Dear colleague,

Surrounding a monolayer with a dielectric narrows its band gap and loosens its excitons, and the two changes act on the optical line with opposite signs. The six problems below derive both changes and apply them to a model of MoS₂ encapsulated in hBN.

Conventions: e > 0 is the elementary charge. W is the screened interaction energy of two equal charges e, so an electron and a hole attract with −W. In-plane Fourier transforms follow W(r) = ∫d²q/(2π)² exp(iq·r) W(q). The symbol Δ in front of a quantity means its value in the surroundings κ minus its value in vacuum, κ = 1. SI units are used.

PROBLEM 1. THE SCREENED INTERACTION

A polarisable sheet of zero thickness lies at z = 0 between two identical half-spaces. Their relative dielectric constants are ε∥ in the plane and ε⊥ along z. A field E in the plane gives the sheet a dipole moment per area χE. Find W(q) for charges in the sheet.

Solution. Outside the sheet the potential obeys ε⊥ ∂²φ/∂z² = ε∥ q² φ. The solution that decays on both sides is

φ(q,z) = φ(q) exp(−ηq|z|), with η = √(ε∥/ε⊥).

The displacement leaving the sheet through its two faces is 2ε₀ε⊥ηqφ = 2ε₀κqφ, where

κ = √(ε∥ε⊥).

The sheet itself carries the bound charge density χ∇²φ, which becomes −χq²φ. With an external sheet charge σ(q), Gauss's law reads

2ε₀κqφ = σ − χq²φ.

For a point charge, σ(q) = e. Solving for φ and multiplying by the second charge e gives

W(q) = e² / [2ε₀q(κ + r₀q)], with r₀ = χ/(2ε₀).

The length r₀ belongs to the sheet. It is held fixed from here on when the surroundings change.

PROBLEM 2. THE CHANGE OF W AT ZERO DISTANCE

Find ΔW(r = 0) for κ > 1, and the wave vector below which half of it arises.

Solution. The angular integral gives 2π, and the factor q of the area element cancels the 1/q of the interaction. With x = r₀q and the energy

C = e²/(4πε₀r₀)

one obtains

ΔW(0) = C ∫₀^∞ dx [1/(κ+x) − 1/(1+x)].

Each term alone diverges logarithmically. Their difference equals −(κ−1)/[(κ+x)(1+x)], which falls as 1/x², so the integral converges:

ΔW(0) = C [ln((κ+x)/(1+x))]₀^∞ = −C ln κ.

If the integral stops at x = X, its magnitude is C[ln κ − ln((κ+X)/(1+X))]. This is half the total when (κ+X)/(1+X) = √κ, hence X = √κ. Half of the change therefore comes from wave vectors below √κ/r₀.

PROBLEM 3. THE RIGID SHIFT OF THE BANDS

In static Coulomb-hole plus screened-exchange theory the self-energy is

Σ(r,r′) = ½δ(r−r′)[W(r,r′) − v(r,r′)] − Σ_occ ψ(r)ψ*(r′)W(r,r′),

where v is the bare interaction and the sum runs over filled states of the same spin. Find the shifts of filled and empty bands caused by ΔW. Hold the orbitals and the Hartree potential fixed.

Solution. The bare interaction v does not change. The Coulomb-hole term shifts each state by +½ΔW(0). For a Bloch state with periodic part u(n,k), the screened exchange adds

−Σ_v ∫d²q/(2π)² |⟨u(v,k−q)|u(n,k)⟩|² ΔW(q),

where v labels the filled bands. Now take as premise that, over the wave vectors that carry ΔW(0), the periodic parts hardly change. The squared overlap is then replaced by 1 for n = v and by 0 for n ≠ v. The exchange term becomes −ΔW(0) for a filled band and zero for an empty one. In total:

empty bands: +½ΔW(0) = −½C ln κ,
filled bands: −½ΔW(0) = +½C ln κ.

Neither shift depends on k or on the band within its group, so the bands move rigidly. Empty bands move down, filled bands move up, and the gap changes by

ΔE_g = ΔW(0) = −[e²/(4πε₀r₀)] ln κ.

Since the shift leaves the curvatures alone, it leaves the effective masses alone too.

PROBLEM 4. A CHECK ON THE OVERLAPS

Replace the overlap premise by a two-band valley,

h(k) = ħv(k_xσ_x + k_yσ_y) + (D/2)σ_z,

with velocity v, gap parameter D and the lower band filled. Let this form hold for all q in the integral. Find the gap change at k = 0.

Solution. The band energies are ±ε with ε = (D/2)√(1+λ²q²) and λ = 2ħv/D. The projector on the filled band at wave vector −q is ½(1 − h/ε). At k = 0 the conduction state is (1,0) and the valence state is (0,1). Their squared overlaps with the filled band are therefore ½(1−g) and ½(1+g), where

g(q) = 1/√(1+λ²q²).

Inserting them in the exchange term of Problem 3 and adding the Coulomb hole, we find that the conduction edge moves by +½∫d²q/(2π)² gΔW and the valence edge by the opposite amount. The gap change is

ΔE_g′ = ∫d²q/(2π)² g(q)ΔW(q).

To evaluate it, define

J(m) = ∫₀^∞ dt / [(m+t)√(1+t²)].

Put t = tan φ and m = tan δ. The integrand becomes cos δ dφ/sin(φ+δ), with φ running from 0 to π/2. Integration gives

J(m) = [asinh(m) + asinh(1/m)] / √(1+m²).

With s = λ/r₀ and the two fractions of Problem 2, the gap change is

ΔE_g′ = −C[J(s) − J(κs)].

For s → 0 the bracket tends to ln κ, which restores the rigid result. For s > 0 the factor g lies below 1, so the magnitude is smaller than C ln κ.

PROBLEM 5. WHY A TIGHTLY BOUND PAIR HARDLY NOTICES

Return to the rigid bands of Problem 3. The relative motion of an electron and a hole with reduced mass μ obeys H_κ = p²/(2μ) − W_κ(r). The optical energy is E_opt = E_g − E_b, where E_b > 0 is the binding energy of the ground state. Bound ΔE_opt from both sides.

Solution. Write the change of the interaction as ΔW(r) = ΔW(0) + S(r). The Fourier integral gives

S(r) = C(κ−1) ∫₀^∞ dx [1 − J₀(xr/r₀)] / [(κ+x)(1+x)],

where J₀ is the Bessel function. Since J₀ ≤ 1, S is not negative. Since (κ+x)(1+x) > x² and ∫₀^∞ dy [1−J₀(y)]/y² = 1, it also obeys

0 ≤ S(r) ≤ C(κ−1) r/r₀.

Next use the variational principle twice. The vacuum ground state is a trial state for H_κ, so −E_b(κ) ≤ −E_b(1) − ⟨ΔW⟩₁. The ground state in the surroundings is a trial state for H₁, so −E_b(1) ≤ −E_b(κ) + ⟨ΔW⟩_κ. The subscripts name the state in which the average is taken. Adding ΔE_g = ΔW(0) removes the constant part of ΔW, and

−⟨S⟩_κ ≤ ΔE_opt ≤ −⟨S⟩₁.

The optical line thus moves to lower energy, by at most C(κ−1)⟨r⟩_κ/r₀. Relative to the gap change,

|ΔE_opt| / |ΔE_g| ≤ (κ−1)⟨r⟩_κ / (r₀ ln κ).

When the pair is so small that the right side is much less than 1, the loss of binding energy nearly cancels the loss of gap. The constant part of ΔW lowers the gap and weakens the attraction by the same amount. What remains is the variation of ΔW across the pair.

PROBLEM 6. MoS₂ BETWEEN THICK hBN LAYERS

Apply the results to a model of an MoS₂ monolayer with hBN filling both half-spaces. Find the gap change, the two-band correction, and the changes of the binding and optical energies. For the pair use the trial state ψ = √(2/π) exp(−r/a)/a.

Solution. The surroundings have the assumed constants ε∥ = 5 and ε⊥ = 3, which give κ = 3.87. The sheet has the assumed screening length r₀ = 4 nm, and the pair has the assumed reduced mass μ = 0.25 electron masses. The results below are therefore those of the model.

Gap. The energy scale is C = 360 meV, and the rigid formula gives

ΔE_g = −C ln κ = −487 meV.

The conduction band moves down and the valence band moves up by 244 meV each. Half of this change arises below the wave vector √κ/r₀ = 0.492 nm⁻¹.

Overlaps. For the two-band valley set ħv = a_L t, with an assumed hopping energy t = 1.1 eV and an assumed gap parameter D = 1.7 eV. For a_L the model layer takes over the in-plane lattice constant of bulk 2H-MoS₂, 3.16 Å (compiled value, arXiv:1605.07067). Then λ = 0.409 nm and s = 0.102. Problem 4 gives

ΔE_g′ = −419 meV,

which is 14 percent smaller in magnitude than the rigid value. This is the price of the overlap premise at the band edge of the model.

Binding. The trial state has kinetic energy ħ²/(2μa²) and mean radius ⟨r⟩ = a. The Fourier transform of its density is (1 + q²a²/4)^(−3/2). Substituting t = qa/2 and m = κa/(2r₀), we get

⟨W_κ⟩ = C ∫₀^∞ dt / [(m+t)(1+t²)^(3/2)].

The identity

1/[(m+t)(1+t²)] = [1/(m+t) + (m−t)/(1+t²)] / (1+m²)

reduces this to the function J of Problem 4:

⟨W_κ⟩ = C B(m), with B(m) = [J(m) + m − 1]/(1+m²).

It remains to minimise ħ²/(2μa²) − C B(κa/(2r₀)) over a, once with κ = 1 and once with the κ of the surroundings:

In vacuum: a = 1.01 nm, E_b = 558 meV.
In hBN: a = 1.25 nm, E_b = 215 meV.

These binding energies are lower bounds for H_κ, since the trial state bounds the ground-state energy from above. Within the trial family the binding energy changes by −342 meV.

Optical line. Subtracting the change of binding from the rigid change of gap gives

ΔE_opt = ΔE_g − ΔE_b = −145 meV.

The two-sided estimate of Problem 5 also holds inside the trial family, because each minimising state is a trial state for the other Hamiltonian. With ⟨S⟩ = C[ln κ + B(κa/(2r₀)) − B(a/(2r₀))] it reads

−155 meV ≤ ΔE_opt ≤ −137 meV,

and the value found lies between the two.

The line thus moves by 30 percent of the gap change, and the weaker binding offsets the other 70 percent. The cancellation is partial because the pair is not small enough: the bound (κ−1)⟨r⟩_κ/(r₀ ln κ) equals 0.66, which is not much less than 1.

The optical line moves much less than the gap as κ grows, because the binding energy falls along with the gap. The three changes are plotted against κ for the rigid bands and the trial state, with r₀ = 4 nm and μ = 0.25 electron masses held fixed; the vertical line marks the κ of hBN.

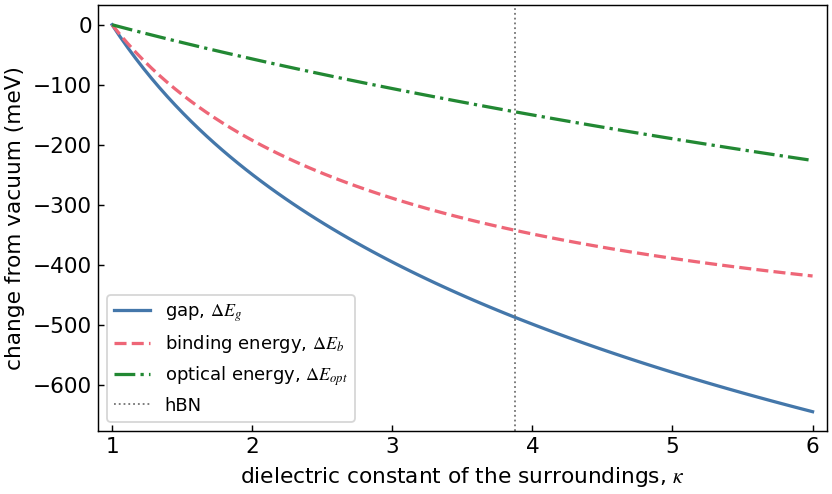

For your spectra this means that, in this model, the optical shift understates the gap shift by a factor of 3.4. To obtain the gap change from a measured line shift, add the change of binding energy: ΔE_g = ΔE_opt + ΔE_b.